# Trailing decay length with surface segregation

Dear colleague,

The copper tail in your silicon profile under normal-incidence O₂⁺ bombardment can be longer than the mixed zone is thick. In the model below, the cause is a copper-poor outermost layer. For a mixed zone of thickness $w$, whose outermost layer of thickness $a$ has a copper concentration $K$ times that of the rest, the tail is exponential with decay length

$$L = a+\frac{w-a}{K}.$$

Here are two derivations, one that counts copper and one that follows a single atom.

## Conventions and model

Oxygen changes the volume of the bombarded zone, so I measure every thickness in silicon equivalent: the number of silicon atoms per area, divided by their number density in the unbombarded crystal. The eroded depth $z$ is measured in the same way. A concentration $c$ is the number of copper atoms per silicon-equivalent volume, so it is proportional to the Cu/Si atomic ratio.

The zone has two parts:

- the outermost layer, of thickness $a$ and concentration $c_s$;
- the subsurface part, of thickness $b=w-a>0$ and concentration $c_b$.

The segregation ratio is $K=c_s/c_b>0$. Copper is dilute, so $K$ does not depend on its concentration. Sputtering has reached a steady state: $w$, $a$ and $K$ are constant, and the zone moves into the crystal as the surface recedes.

Erosion has no further preference. This means that the sputtered flux has the Cu/Si ratio of the outermost layer. Eroding $dz$ therefore removes $c_s\,dz$ copper atoms per area.

I set $z=0$ at a point where the crystal below the mixed zone contains no copper. From there on, the zone takes in clean silicon, and the tail is the emptying of the zone.

## First derivation: copper balance

The copper content of the zone per area is

$$N=a\,c_s+(w-a)\,c_b .$$

Since $c_b=c_s/K$,

$$N=\left(a+\frac{w-a}{K}\right)c_s = L\,c_s .$$

The bracket is a length fixed by the steady state. It is the thickness that the whole copper content would fill at the surface concentration.

Nothing enters from below, and the surface loses $c_s$ per unit eroded depth:

$$\frac{dN}{dz}=-c_s=-\frac{N}{L}.$$

Integration gives

$$N(z)=N(0)\,e^{-z/L},\qquad c_s(z)=c_s(0)\,e^{-z/L}.$$

If the detected copper signal is proportional to the sputtered copper flux, with a constant factor, no background and a constant erosion rate, it has the same decay length.

The total removed copper confirms the bookkeeping:

$$\int_0^\infty c_s(z)\,dz=L\,c_s(0)=N(0).$$

## Second derivation: the escape depth of one atom

Now follow one copper atom and ask at what eroded depth $Z$ it leaves the sample. Eroded depth plays the part of time, and all rates are per unit of it.

**Rates.** An atom in the outermost layer is sputtered at the rate $1/a$, because eroding $dz$ removes the fraction $dz/a$ of that layer. An atom in the subsurface part is overtaken by the receding layer boundary at the rate $1/b$, which puts it in the outermost layer.

Mixing adds exchange in both directions. Let a dimensionless number $\kappa$ set its speed:

- from the outermost layer down: rate $\kappa/a$;
- from the subsurface part up: rate $\kappa K/b$.

With $a c_s$ atoms per area above and $b c_b$ below, the two exchange fluxes are $\kappa c_s$ and $\kappa K c_b$. They balance at $c_s=Kc_b$, which is the required segregation ratio. Full mixing is the limit $\kappa\to\infty$.

**Equations for the escape depth.** Define $\phi_s(p)$ and $\phi_b(p)$ as the mean of $e^{-pZ}$ for an atom that starts in the outermost layer or in the subsurface part, with $p\ge 0$.

From the outermost layer, the total rate of leaving is $(1+\kappa)/a$. The depth eroded before that first event is exponentially distributed, and it contributes the factor $(1+\kappa)/(1+\kappa+ap)$. The event is sputtering with probability $1/(1+\kappa)$ and a move down with probability $\kappa/(1+\kappa)$. Hence

$$\phi_s=\frac{1+\kappa\,\phi_b}{1+\kappa+ap}.$$

From the subsurface part, the atom can leave by moving up, at the total rate $(1+\kappa K)/b$:

$$\phi_b=\frac{1+\kappa K}{1+\kappa K+bp}\,\phi_s .$$

**Solution.** Inserting the second equation in the first gives

$$\phi_s\left[1+\kappa+ap-\frac{\kappa(1+\kappa K)}{1+\kappa K+bp}\right]=1 .$$

The terms in $\kappa$ combine to

$$\kappa-\frac{\kappa(1+\kappa K)}{1+\kappa K+bp}=\frac{\kappa bp}{1+\kappa K+bp},$$

so that

$$\phi_s=\frac{1}{1+ap+\dfrac{\kappa bp}{1+\kappa K+bp}} .$$

**Fast mixing.** As $\kappa\to\infty$, the last fraction in the denominator tends to $bp/K$. The ratio $\phi_b/\phi_s$ tends to 1, so the starting place no longer matters:

$$\phi_s,\ \phi_b\ \longrightarrow\ \frac{1}{1+p\left(a+\dfrac{w-a}{K}\right)}=\frac{1}{1+pL}.$$

This is the Laplace transform of the probability density $e^{-z/L}/L$. By the continuity theorem for Laplace transforms, the escape depth becomes exponentially distributed with mean $L$.

For $N(0)$ atoms per area, the expected number released between $z$ and $z+\Delta$ is

$$N(0)\,e^{-z/L}\left(1-e^{-\Delta/L}\right).$$

Equal depth increments therefore give a signal that decays with the length $L$, as in the first derivation.

## What the sign of segregation does

Subtracting $w$ from the result gives

$$L-w=(w-a)\,\frac{1-K}{K}.$$

Antisegregation, $K<1$, makes $L$ exceed $w$: each eroded slice carries less copper than the average slice of the zone. Without segregation, $K=1$ and $L=w$. Enrichment of the surface, $K>1$, shortens the tail, and $L$ approaches $a$ as $K\to\infty$.

For a model of your experiment, I assume $w=$ 12 nm and $a=$ 0.5 nm, both in silicon equivalent, and compare assumed ratios $K$. The depth over which the signal falls by a factor of ten is $L\ln 10$.

| $K$ | $L$ (nm) | $L\ln 10$ (nm) |
|---|---|---|
| 0.2 | 58 | 134 |
| 1 | 12 | 27.6 |
| 5 | 2.80 | 6.45 |

In the first row, the outermost layer holds the share $a c_s/N=a/L$ of the copper, which is 0.862 %.

You can also run the formula backwards. If the signal falls by a factor $f$ over a depth $\Delta z$ in the exponential tail, then

$$L=\frac{\Delta z}{\ln f},\qquad K=\frac{w-a}{L-a}.$$

Take an illustrative reading of $f=$ 100 over $\Delta z=$ 200 nm. It gives $L=$ 43.4 nm and, with the same assumed $w$ and $a$, $K=$ 0.268. This $K$ belongs to the model, since the slope alone fixes one combination of $w$, $a$ and $K$.

The decay length falls steadily as $K$ rises, passes through $w$ at $K=1$ and levels off towards $a$ when the surface is strongly enriched. The curve is $L$ against $K$ on logarithmic axes, with $w=$ 12 nm and $a=$ 0.5 nm held fixed. It meets the level of the illustrative reading, $L=$ 43.4 nm, at $K=$ 0.268.

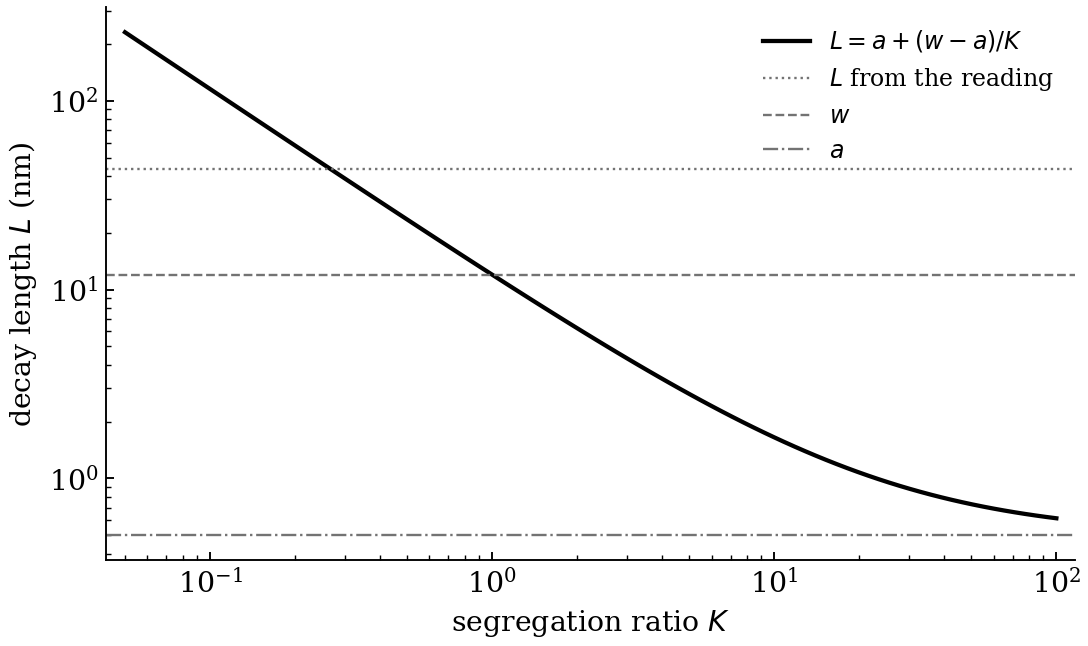

## What each route assumes

Both routes assume dilute copper, constant $w$, $a$ and $K$, clean silicon entering from below, and a sputtered flux with the composition of the outermost layer. To turn copper loss into a measured slope, both also need a constant erosion rate, a constant detection factor and no background.

**The copper balance** assumes that $c_s=Kc_b$ holds at every eroded depth of the tail. It needs no mechanism for the exchange and no statement about individual atoms. The exponential follows because the copper content is a fixed length times the surface concentration.

**The single-atom route** assumes that copper atoms move independently, with constant rates that depend on the part of the zone they occupy and not on their past. Each part is well mixed within itself. The ratio $K$ enters through the balance of exchange, and the exponential with length $L$ follows in the limit of fast exchange.